# Polarisability of a fluctuating-charge model: predicting the response

## The model

A molecule consists of $N$ sites at fixed positions. Their charges $q_i$ can flow from site to site at fixed total charge $Q$. In SI units, and in a uniform static field $E$ along the direction $x$, the energy is

$$U=\chi^Tq+\tfrac12\,q^TJq-E\,x^Tq,\qquad \mathbf 1^Tq=Q .$$

The columns $q$, $\chi$ and $x$ hold the charges, electronegativities and coordinates of the sites, and $\mathbf 1$ is a column of ones. Electronegativities are in volts, and raising $\chi_i$ draws negative charge to site $i$. The matrix $J$ has the site hardnesses on its diagonal and the Coulomb couplings off it. It is taken to be symmetric, positive definite and independent of $q$ and $E$.

The charges minimise $U$. The dipole moment is $p_x=x^Tq$, and the polarisability is $\alpha_{xx}=\partial p_x/\partial E$.

> **Predict.** Without the constraint, minimisation would give $\alpha_{xx}=x^TJ^{-1}x$. Can this describe an isolated molecule?

It cannot, because its value changes when the origin is shifted. The constraint enters through a multiplier $\mu$:

$$\chi+Jq-Ex=\mu\mathbf 1 .$$

Solving for $q$ and imposing $\mathbf 1^Tq=Q$ gives $\mu=[Q+\mathbf 1^TJ^{-1}(\chi-Ex)]/S$, where $S=\mathbf 1^TJ^{-1}\mathbf 1$. Substituting back,

$$q=\frac{Q}{S}J^{-1}\mathbf 1-C\chi+E\,Cx,\qquad C=J^{-1}-\frac{J^{-1}\mathbf 1\mathbf 1^TJ^{-1}}{\mathbf 1^TJ^{-1}\mathbf 1}.$$

The field induces the charges $E\,Cx$. Their moments along $x$ and along a perpendicular direction $y$ give

$$\boxed{\alpha_{xx}=x^TCx,\qquad \alpha_{yx}=y^TCx .}$$

> **Predict.** What is the response to a field normal to a planar molecule?

The definition of $C$ gives $C\mathbf 1=0$. Adding a constant to all coordinates therefore leaves $\alpha$ unchanged. In a planar molecule all sites share the same normal coordinate, so $x$ is a multiple of $\mathbf 1$ and the response vanishes. The same holds for any direction normal to a linear molecule.

## Two sites

Place site B at $x=0$ and site A at $x=R$. Inverting the $2\times2$ matrix gives $S=D/\det J$ and

$$C=\frac1D\begin{pmatrix}1&-1\\-1&1\end{pmatrix},\qquad D=J_{AA}+J_{BB}-2J_{AB}.$$

Here $D=v^TJv$ with $v=(1,-1)^T$, so $D$ is positive. It is the stiffness against moving charge along the bond. The parallel polarisability is

$$\boxed{\alpha_\parallel=\frac{R^2}{D}.}$$

One factor $R$ comes from the potential difference $ER$ that drives the charge, the other from the lever arm of that charge.

For a neutral molecule, write $p=q_AR$ and $\Delta\chi=\chi_B-\chi_A$. Completing the square gives

$$U=\frac{(p-p_0)^2}{2\alpha_\parallel}-Ep-\frac{p_0^2}{2\alpha_\parallel},\qquad p_0=\frac{R\,\Delta\chi}{D}.$$

In a uniform field the two charges are thus equivalent to a permanent dipole $p_0$ plus one induced dipole confined to the bond direction.

## The reference molecule

Take a neutral model diatomic of the hydrogen halide kind, representing a polar process gas. Its coupling is assumed to be a softened Coulomb law,

$$J_{AB}=\frac{k}{\sqrt{R^2+a^2}},\qquad k=\frac1{4\pi\varepsilon_0}.$$

All parameters below are assumed, so every numerical result belongs to the model. The elementary charge is $e$.

| Assumed parameter | Value |
|---|---|
| Bond length $R$ | 1.3 Å |
| Softening length $a$ | 1.2 Å |
| Hardness $e^2J_{AA}$ | 13 eV |
| Hardness $e^2J_{BB}$ | 15 eV |
| Electronegativity difference $\Delta\chi$ | 2 V |

These values satisfy $k/a<\sqrt{J_{AA}J_{BB}}$, which keeps $J$ positive definite at every bond length. They give $e^2J_{AB}$ = 8.14 eV and $e^2D$ = 11.7 eV. At zero field site A carries 0.171 elementary charges, and $p_0$ is 1.07 debye. The polarisability volume $\alpha'=k\alpha_\parallel$ is 2.08 Å³.

Each change below starts from this reference, with the other parameters fixed.

## Change 1: a more polar bond

> **Predict.** Double $\Delta\chi$. Does the polarisability rise, fall or stay the same?

The electronegativities enter the term of $U$ that is linear in $q$. They move the minimum without altering its curvature, and $C$ contains neither $\chi$ nor $Q$. The permanent dipole doubles to 2.13 debye, while $\alpha'$ stays at 2.08 Å³. Charging the molecule at fixed $J$ and $R$ likewise leaves $\alpha'$ unchanged.

## Change 2: a harder atom

> **Predict.** Raise $J_{AA}$ by 10 %. Is the relative change of $\alpha_\parallel$ larger or smaller than that, to first order?

A harder site resists charge transfer, so the response falls. The coupling subtracts from the sum of the hardnesses, and in this model it leaves $D$ smaller than $J_{AA}$. The first-order relative change,

$$\frac{\delta\alpha_\parallel}{\alpha_\parallel}\simeq-\frac{J_{AA}}{D}\,\frac{\delta J_{AA}}{J_{AA}},$$

is therefore larger in magnitude than that of the hardness. With $J_{AA}/D$ = 1.11, the prediction is −11.1 %.

The full formula gives $-\delta J_{AA}/(D+\delta J_{AA})$, which is −9.98 %.

## Change 3: a longer bond

> **Predict.** Stretch the bond by 10 %. The factor $R^2$ alone would add 21 %. Does the denominator reinforce this gain or oppose it, and can it reverse the sign?

Stretching weakens the attraction between the transferred charge and the opposite charge left behind. Hence $D$ rises and opposes the gain. Differentiation gives

$$n\equiv\frac{d\ln\alpha_\parallel}{d\ln R}=2-\frac{2J_{AB}}{D}\,\frac{R^2}{R^2+a^2}<2 .$$

To settle the sign, regard $D$ as a function of $u=R^2$, so that $n=2(D-u\,dD/du)/D$. Since

$$\frac{d^2D}{du^2}=-\frac{3k}{2(u+a^2)^{5/2}}<0,$$

the function is concave, and $D-u\,dD/du\ge D(0)>0$. Thus $0<n<2$: in this model a stretch raises the polarisability at every bond length.

At the reference length $n$ = 1.25, which predicts a gain of 12.5 %. Recalculation at the new length gives $e^2D$ = 12.6 eV and a gain of 12.8 %.

As $R\to\infty$ the coupling vanishes and $\alpha_\parallel/R^2\to1/(J_{AA}+J_{BB})$. The model's polarisability grows without bound, because charge remains free to pass between the sites at any separation.

## Change 4: a tilted field

> **Predict.** Turn the field to an angle $\theta=\pi/3$ from the bond. What fraction of the response remains along the field?

The driving potential difference and the lever arm along the field each acquire a factor $\cos\theta$. With $x=(R\cos\theta,0)^T$ the general result gives

$$\alpha_{xx}=\alpha_\parallel\cos^2\theta .$$

One quarter remains, a polarisability volume of 0.519 Å³. The induced dipole still points along the bond and has half its former magnitude. At $\theta=\pi/2$ it vanishes.

## Change 5: a metal wall

Stand the molecule upright above a grounded, perfectly conducting plane, with its midpoint at height $h>R/2$ and its sites at $z_{A,B}=h\pm R/2$. Let $E$ be the normal field in the absence of the molecule, and let $p$ count the molecule's own charges. In their interaction with the plane, the sites are treated as point charges.

> **Predict.** Do the image charges raise or lower the polarisability?

A dipole is attracted to its image, so creating one costs less energy near the wall. The stiffness should fall and the response should rise.

The image energy is $-\tfrac12k\sum_{ij}q_iq_j/(z_i+z_j)$, which adds $-k/(z_i+z_j)$ to each $J_{ij}$. The stiffness changes by

$$\delta D=-k\left(\frac1{2z_A}+\frac1{2z_B}-\frac2{z_A+z_B}\right)=-\frac{kR^2}{h(4h^2-R^2)} .$$

Provided the modified $J$ remains positive definite,

$$\alpha_{\rm wall}=\frac{\alpha_\parallel}{1-g},\qquad g=\frac{\alpha'}{h(4h^2-R^2)} .$$

The condition is met at an assumed height of 2 Å. There the first-order gain is $g$ = 7.25 %, and the full gain $g/(1-g)$ is 7.82 %. For $h\gg R$, $g$ tends to $\alpha'/(4h^3)$, so the effect decays as the inverse cube of the height.

## Comparing and combining the changes

| Change | First-order change (%) | Calculated change (%) | New $\alpha'$ (Å³) |
|---|---|---|---|
| Doubled $\Delta\chi$ | 0 | 0 | 2.08 |
| Harder atom A | −11.1 | −9.98 | 1.87 |
| Longer bond | +12.5 | +12.8 | 2.34 |
| Metal wall | +7.25 | +7.82 | 2.24 |

> **Predict.** In the free molecule, what change of bond length cancels the effect of the harder atom of Change 2?

Hardening lowers the response and stretching raises it, so the bond must lengthen. The first-order terms cancel when $n\,\delta R/R=\delta J_{AA}/D$, which predicts a stretch of 8.87 %. The full condition, with $D(R)$ evaluated at the reference hardnesses, is

$$\frac{(R+\delta R)^2}{D(R+\delta R)+\delta J_{AA}}=\frac{R^2}{D(R)} .$$

Its left side increases with $\delta R$ by the concavity argument of Change 3, so the solution is unique. It is a stretch of 8.21 %.

The cancellation can be read from a plot of the change in $\alpha_\parallel$ against the stretch, with $a$ and $J_{BB}$ fixed. At the reference hardnesses the gain stays below that of the factor $R^2$ alone, because $D$ rises. Raising $J_{AA}$ by 10 % lowers the curve so that it starts at −9.98 % and crosses zero at a stretch of 8.21 %, slightly before the first-order line does at 8.87 %.

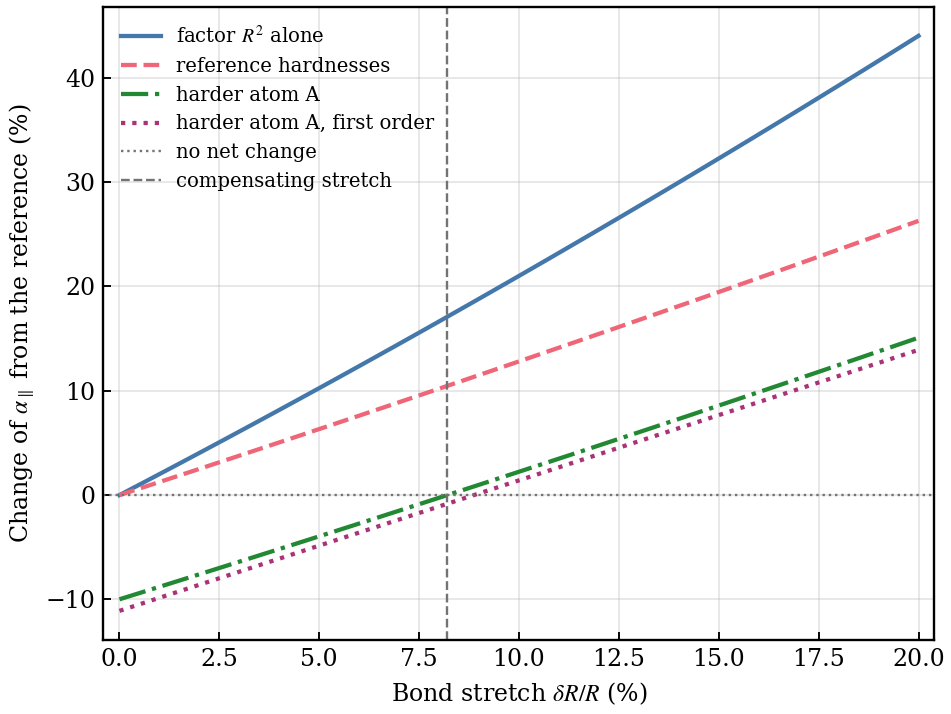

